# Exponential decay of Wannier functions in one dimension

## Premises and conventions

An electron of mass $m$ moves in a real potential $V(x)$ with $V(x+a)=V(x)$ and $V(-x)=V(x)$. Put $\varepsilon=\frac{2}{\hbar^2}\,mE$ and $v=\frac{2}{\hbar^2}\,mV$, so that

$$-\psi''+v\psi=\varepsilon\psi. \qquad (1)$$

Here $v$ is a bounded, piecewise continuous function plus, possibly, terms $-b\,\delta(x-ja)$ with integer $j$ and real $b$. At such a point $\psi$ is continuous and $\psi'$ jumps by $-b\psi$; the symbol $\psi'(ja)$ then means the average of the two one-sided derivatives. A prime is a derivative in $x$, a dot a derivative in $\varepsilon$.

Let $c(x,\varepsilon)$ and $s(x,\varepsilon)$ solve (1) with $c(0)=1$, $c'(0)=0$, $s(0)=0$, $s'(0)=1$. They are entire in $\varepsilon$. Write $S=s(a,\varepsilon)$, $C=c'(a,\varepsilon)$ and $\mu(\varepsilon)=\tfrac12[c(a)+s'(a)]$.

Bloch functions satisfy $\psi_k(x+a)=e^{ika}\psi_k(x)$ and, for real $k$, $\int_0^a|\psi_k|^2dx=1$. The Wannier function of a band is

$$w(x)=\frac{a}{2\pi}\int_{-\pi/a}^{\pi/a}\psi_k(x)\,dk,\qquad \psi_k(x)=\sum_j e^{ikja}\,w(x-ja). \qquad (2)$$

## Statement

The bands are given by $\cos ka=\mu(\varepsilon)$. Between bands $n$ and $n+1$ the function $\mu$ has one critical point $\eta_n$, $\dot\mu(\eta_n)=0$. Define $h_n\ge0$ by

$$\cosh(h_na)=|\mu(\eta_n)|,\qquad h_0=\infty. \qquad (3)$$

**Theorem (Kohn).** Let band $n$ be separated from its neighbours by open gaps, and let $h=\min(h_{n-1},h_n)$. Then:

1. The band energy $\varepsilon_n(k)$ is analytic for $|\mathrm{Im}\,k|<h$.
2. The phases of $\psi_k$ can be chosen so that $\psi_k$ is analytic in this strip and has period $2\pi/a$ in $k$. For this choice $w(x)e^{q|x|}$ is square integrable for every $q<h$.
3. For $q>h$ no choice of phases makes $w(x)e^{q|x|}$ square integrable.

## Step 1: the transfer matrix

The data $(\psi,\psi')$ at $x=0$ are carried to $x=a$ by

$$T=\begin{pmatrix}c(a)&s(a)\\c'(a)&s'(a)\end{pmatrix},\qquad \det T=1,$$

because the Wronskian is constant. It is also continuous at a delta term, since the jumps $-b\psi$ cancel in it. As $v$ is even, $c$ is even and $s$ is odd. The matrix carrying data from $0$ to $-a$ therefore has diagonal $c(a),s'(a)$. By periodicity it is $T^{-1}$, whose diagonal is $s'(a),c(a)$. Hence

$$c(a)=s'(a)=\mu,\qquad \mu^2-1=SC. \qquad (4)$$

The eigenvalues of $T$ solve $\lambda^2-2\mu\lambda+1=0$. With $\lambda=e^{ika}$ this is $\cos ka=\mu(\varepsilon)$.

**Derivative of $\mu$.** Differentiating (1) in $\varepsilon$ gives $-\dot c''+(v-\varepsilon)\dot c=c$. For any solution $y$ of (1), $cy=-(\dot c'y-\dot cy')'$. Since $\dot c$ and $\dot c'$ vanish at $x=0$, the choices $y=s$ and $y=c$ give, with integrals over $0<x<a$,

$$\int cs=-\dot c'(a)S+\dot c(a)\mu,\qquad \int c^2=-\dot c'(a)\mu+\dot c(a)C.$$

Multiply the first by $\mu$, the second by $S$, and subtract. With (4), $\dot c(a)=\mu\int cs-S\int c^2$. The same calculation with $\dot s$ gives $\dot s'(a)=C\int s^2-\mu\int cs$. Adding,

$$2\dot\mu=C\int_0^a s^2dx-S\int_0^a c^2dx. \qquad (5)$$

If $\varepsilon$ is real and $|\mu|<1$, then $SC<0$ by (4). Both terms of (5) then have the sign opposite to $S$, so $\dot\mu\neq0$.

## Step 2: critical points of $\mu$

If $\mu(\varepsilon)=0$, then $\lambda=\pm i$, and $\varepsilon$ is an eigenvalue of the self-adjoint problem on one cell with $\psi(x+a)=i\psi(x)$ (or its complex conjugate). These eigenvalues are real, bounded below and infinite in number. By Step 1 they are simple zeros of $\mu$; call them $\varepsilon_1<\varepsilon_2<\dots$

For $r=|\varepsilon|^{1/2}\ge1$ the quantity $r|\psi|+|\psi'|$ grows between delta terms at a relative rate of at most $r+|v|/r$, and a delta term multiplies it by at most $1+|b|/r$. So $|\mu|$ is bounded by a constant times $r\,e^{ra}$, and $\mu$ has order at most $\tfrac12$. Hadamard's theorem gives, for a fixed real $e_0<\varepsilon_1$,

$$\mu(\varepsilon)=\mu(e_0)\prod_{j=1}^{\infty}\left(1-\frac{\varepsilon-e_0}{\varepsilon_j-e_0}\right),\qquad \frac{\dot\mu}{\mu}=\sum_j\frac1{\varepsilon-\varepsilon_j}. \qquad (6)$$

Three facts follow.

- For non-real $\varepsilon$ the sum has imaginary part $-\mathrm{Im}\,\varepsilon\sum_j|\varepsilon-\varepsilon_j|^{-2}\ne0$. All critical points are real.
- Between $\varepsilon_n$ and $\varepsilon_{n+1}$ the sum falls strictly from $+\infty$ to $-\infty$. There is exactly one critical point $\eta_n$, and it is simple.
- For $\varepsilon<\varepsilon_1$ every term is negative. There is no critical point, and by the product $|\mu|\to\infty$ as $\varepsilon\to-\infty$.

By Step 1, $|\mu(\eta_n)|\ge1$, so (3) defines $h_n$. With $\eta_0=-\infty$, $\mu$ is strictly monotone on $(\eta_{n-1},\eta_n)$ and runs between values of opposite sign and modulus at least 1. Each real $k$ thus has one solution of $\cos ka=\mu$ in the closure of this interval. These solutions form band $n$. Gap $n$ is open exactly when $|\mu(\eta_n)|>1$, that is $h_n>0$.

## Step 3: the band energy in the complex plane

Let $D$ be the complex $z$ plane without the two real rays that start at $\mu(\eta_{n-1})$ and $\mu(\eta_n)$ and run outwards to infinity. For $n=1$ there is one ray, starting at $\mu(\eta_1)$.

**Lemma.** There is an analytic function $\mathcal E$ on $D$ with $\mu(\mathcal E(z))=z$ and $\mathcal E(0)=\varepsilon_n$.

*Proof.* Let $p_N$ be the product (6) cut off after $N>n$ factors. The reasoning of Step 2 applies to $p_N$: its critical points are real, with one between neighbouring zeros. They converge to those of $\mu$, because $p_N\to\mu$ uniformly on bounded sets. Let $D_N$ be the slit plane formed with the critical values of $p_N$ next to $\varepsilon_n$.

All critical values of $p_N$ are real, and a polynomial tends to infinity with its argument. So $p_N$ is a finite covering over the upper half plane, and likewise over the lower one. Both half planes are simply connected, so every local inverse extends to the whole half plane. On the real interval inside $D_N$ the monotone real inverse through $\varepsilon_n$ is analytic and joins one branch above to one below. This gives an analytic $\mathcal E_N$ on $D_N$ with $p_N(\mathcal E_N(z))=z$.

$\mathcal E_N$ is injective, $\mathcal E_N(0)=\varepsilon_n$, and $\mathcal E_N'(0)=1/\dot p_N(\varepsilon_n)$ converges to $1/\dot\mu(\varepsilon_n)$. By Koebe's distortion theorem the $\mathcal E_N$ are uniformly bounded on each compact part of $D$ for large $N$. By Montel's theorem a subsequence converges there to an analytic $\mathcal E$, and $p_N\to\mu$ gives $\mu(\mathcal E(z))=z$. $\square$

Set

$$\varepsilon_n(k)=\mathcal E(\cos ka). \qquad (7)$$

On the real interval inside $D$, $\mathcal E$ is the monotone inverse of $\mu$, so (7) is the band energy for real $k$. If $\cos ka$ is real with modulus above 1, then $\mathrm{Re}\,ka$ is a multiple of $\pi$ and $|\cos ka|=\cosh(a\,\mathrm{Im}\,k)$. For $|\mathrm{Im}\,k|<h$ this is less than $\cosh(ha)$, so $\cos ka$ stays in $D$. This proves part 1. Differentiating $\mu(\mathcal E(z))=z$ also shows

$$\dot\mu(\varepsilon_n(k))\neq0\quad\text{for }|\mathrm{Im}\,k|<h. \qquad (8)$$

## Step 4: an analytic periodic gauge

From here $S$, $C$, $\dot\mu$, $c$ and $s$ are taken at $\varepsilon=\varepsilon_n(k)$. By (4), $SC=-\sin^2ka$. Therefore

$$T\begin{pmatrix}S\\ i\sin ka\end{pmatrix}=e^{ika}\begin{pmatrix}S\\ i\sin ka\end{pmatrix}. \qquad (9)$$

Look for $\psi_k=\alpha c+i\beta s$ with

$$\alpha^2=F(k)=-\frac{S}{2\dot\mu},\qquad \beta=-\frac{\sin ka}{2\dot\mu\,\alpha}. \qquad (10)$$

Then $\beta/\alpha=\sin ka/S$, so (9) makes $\psi_k$ a Bloch function. For real $k$ inside the band, $S$ and $\dot\mu$ have opposite signs by Step 1, so $F>0$ and $\alpha,\beta$ are real. Using $\sin^2ka=-SC$ and (5),

$$\int_0^a|\psi_k|^2dx=\alpha^2\int c^2+\beta^2\int s^2=\frac{-S\int c^2+C\int s^2}{2\dot\mu}=1.$$

It remains to take the root of $F$. By (8), $F$ is analytic in the strip, and it has period $2\pi/a$. A zero of $F$ needs $S=0$, hence $\sin ka=0$, which holds for real $k=0,\pi/a$ modulo $2\pi/a$. At such a zero, (5) and (8) give $C\ne0$, so $S=-\sin^2(ka)/C$ has a zero of order two. Thus

$$F=Z^2Q,\qquad Z\in\{1,\ \sin\tfrac{ka}2,\ \cos\tfrac{ka}2,\ \sin ka\},$$

with $Q$ analytic, periodic, free of zeros, and positive for real $k$. The strip is simply connected, so $\ln Q$ exists there and can be taken real on the real axis. Its change over one period is a multiple of $2\pi i$ and is real, hence zero. So $\sqrt Q=\exp(\tfrac12\ln Q)$ is analytic and periodic.

Take $\alpha=Z\sqrt Q$. Then $\beta=-(\sin ka/Z)/(2\dot\mu\sqrt Q)$ is analytic too, because $\sin ka/Z$ is entire. For $Z=1$ or $\sin ka$ both coefficients are periodic. For the half-angle cases both change sign over one period, and multiplying $\psi_k$ by the phase $e^{ika/2}$ restores the period. The values at the band edges follow by continuity. This is the required gauge.

## Step 5: decay

Let $0\le x<a$, $j\ge0$ and $0<q'<h$. From (2) and the Bloch condition,

$$w(x+ja)=\frac a{2\pi}\int_{-\pi/a}^{\pi/a}e^{ikja}\psi_k(x)\,dk.$$

The integrand is analytic in the strip and periodic. By Cauchy's theorem the path can be moved to $\mathrm{Im}\,k=q'$, since the two vertical sides cancel. There $|e^{ikja}|=e^{-q'ja}$, and $|\psi_k(x)|$ is bounded for $0\le x\le a$ by continuity. For $j<0$ move the path to $\mathrm{Im}\,k=-q'$. As $|x+ja|\le(|j|+1)a$, there is a constant $K$ with

$$|w(x)|\le K\,e^{-q'|x|}\quad\text{for all }x. \qquad (11)$$

Given $q<h$, choose $q'$ with $\max(q,0)<q'<h$. Then $|w|^2e^{2q|x|}$ is integrable, which proves part 2.

## Step 6: no faster decay

Suppose $w\,e^{q|x|}$ is square integrable for some $q>h$ and some choice of phases. The norm of $w(x-ja)$ on $0<x<a$ is then at most a constant times $e^{-q|j|a}$. The series (2) for $\psi_k$ converges in $L^2(0,a)$ and is analytic for $|\mathrm{Im}\,k|<q$. For a smooth $f$ that vanishes outside a closed interval inside $(0,a)$, set

$$A(k)=\int_0^a f\psi_k\,dx,\qquad B(k)=\int_0^a(-f''+vf)\psi_k\,dx.$$

Choose $f$ so that $A$ is not identically zero. Integrating by parts with (1) gives $B=\varepsilon_n(k)A$ for real $k$, hence for $|\mathrm{Im}\,k|<h$. So $B/A$ continues $\varepsilon_n$ meromorphically to $|\mathrm{Im}\,k|<q$.

Let $\eta$ be the critical point that determines $h$, and let $k^*$ have $\mathrm{Im}\,k^*=h$ and $\cos k^*a=\mu(\eta)$. Going up the vertical line to $k^*$, $\cos ka$ runs along the real axis to the tip of the slit, and $\varepsilon_n(k)\to\eta$. The limit is finite, so $B/A$ is analytic at $k^*$. Differentiating $\mu(B/A)=\cos ka$ there gives $0=-a\sin k^*a$. But $|\sin k^*a|=\sinh(ha)>0$. This contradiction proves part 3. $\blacksquare$

## Illustration: lowest band of an attractive delta comb

Consider a model semiconductor superlattice whose wells are delta functions, $V=-\Lambda\sum_j\delta(x-ja)$. The assumed parameters are an effective mass $m=0.1\,m_e$, a period $a=5$ nm and a strength $\Lambda=0.4$ eV nm. The dimensionless strength is

$$u=\frac{m\Lambda a}{\hbar^2}=\tfrac12ba,$$

here 2.62. On $0<x<a$, with $\varepsilon=\zeta^2/a^2$, one has $c=\cos(\zeta x/a)-(u/\zeta)\sin(\zeta x/a)$, so

$$\mu=\cos\zeta-u\frac{\sin\zeta}\zeta,\qquad\text{and for }\varepsilon=-\frac{y^2}{a^2}:\quad \mu=M(y)=\cosh y-u\frac{\sinh y}y. \qquad (12)$$

**Band edges.** $M=1$ gives $y\tanh(y/2)=u$, and $M=-1$ gives $y\coth(y/2)=u$. The latter has a positive root because $u$ exceeds the limit of $y\coth(y/2)$ for $y\to0$. The roots are $y=2.92$ and $y=2.00$, so the band extends from −130 meV to −60.8 meV.

**Critical point.** Setting $d\mu/d\zeta=0$ gives

$$\zeta^2\sin\zeta+u(\zeta\cos\zeta-\sin\zeta)=0.$$

The root in $0<\zeta<\pi$ is $\zeta=1.33$, at an energy of 27.1 meV. It is $\eta_1$: since $\sin\zeta-\zeta\cos\zeta$ vanishes at 0 and has derivative $\zeta\sin\zeta>0$, $\zeta\cot\zeta<1<u$ on this interval. So $\mu$ has no zero there, and $\varepsilon_1<0$ while $\varepsilon_2>\pi^2/a^2$.

**Decay rate.** At the root $|\mu|=1.68$, and (3) gives $h_1a=1.11$. As $h_0=\infty$, $h=h_1=0.221$ nm$^{-1}$, a decay length $1/h$ of 4.52 nm.

The plot below shows $\mu$ from (12) against the energy $E$, with $m=0.1\,m_e$, $a=5$ nm and $\Lambda=0.4$ eV nm held fixed. The lowest band and the lower part of the second are the energies at which the curve lies between $-1$ and $1$. In the gap between them it dips to its minimum $-\cosh h_1a$ at $\eta_1$, and the depth of this minimum sets the decay rate.

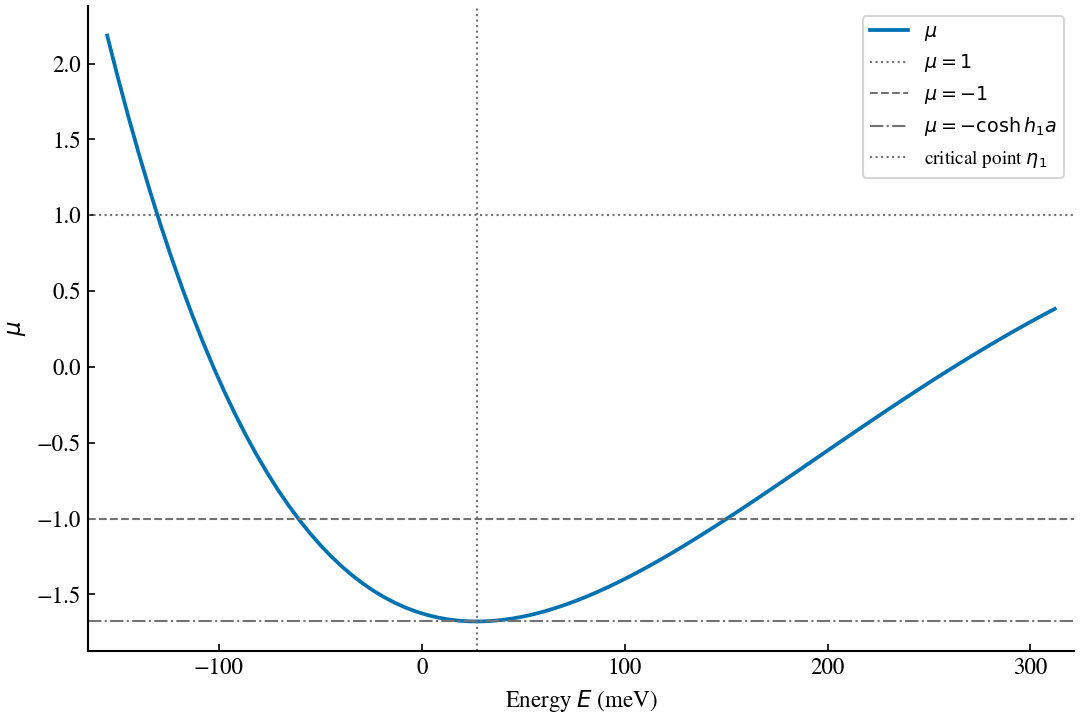

**Wannier function at the wells.** In the band $S=a\sinh y/y>0$, so $Z=1$. From $\dot\mu=-a^2M'(y)/(2y)$, where this prime means $d/dy$, (10) gives $\alpha^2=\sinh y/[aM'(y)]$. Since $c(0)=1$ and $s(0)=0$, with $\theta=ka$,

$$\sqrt a\,w(ja)=\frac1\pi\int_0^\pi\sqrt{\frac{\sinh y}{M'(y)}}\,\cos(j\theta)\,d\theta,\qquad \cos\theta=M(y). \qquad (13)$$

Put $y=\bar y+\Delta\cos t$, with $\bar y$ the mean and $\Delta$ half the difference of the two edge values. Then $d\theta=M'(y)\,\Delta\sin t\,dt/\sin\theta$, and the midpoint rule with 20 points in $0<t<\pi$ gives:

| $j$ | $\sqrt a\,w(ja)$ | $\sqrt a\,\lvert w(ja)\rvert e^{jha}$ |
|---|---|---|
| 0 | 1.68 | 1.68 |
| 1 | −0.0633 | 0.192 |
| 2 | 0.0142 | 0.130 |
| 3 | −0.00369 | 0.102 |
| 4 | 0.00102 | 0.0856 |

The last column falls from row to row. For the last two rows $\ln|w(3a)/w(4a)|=1.29$, which agrees with $ha=1.11$ to within one sixth.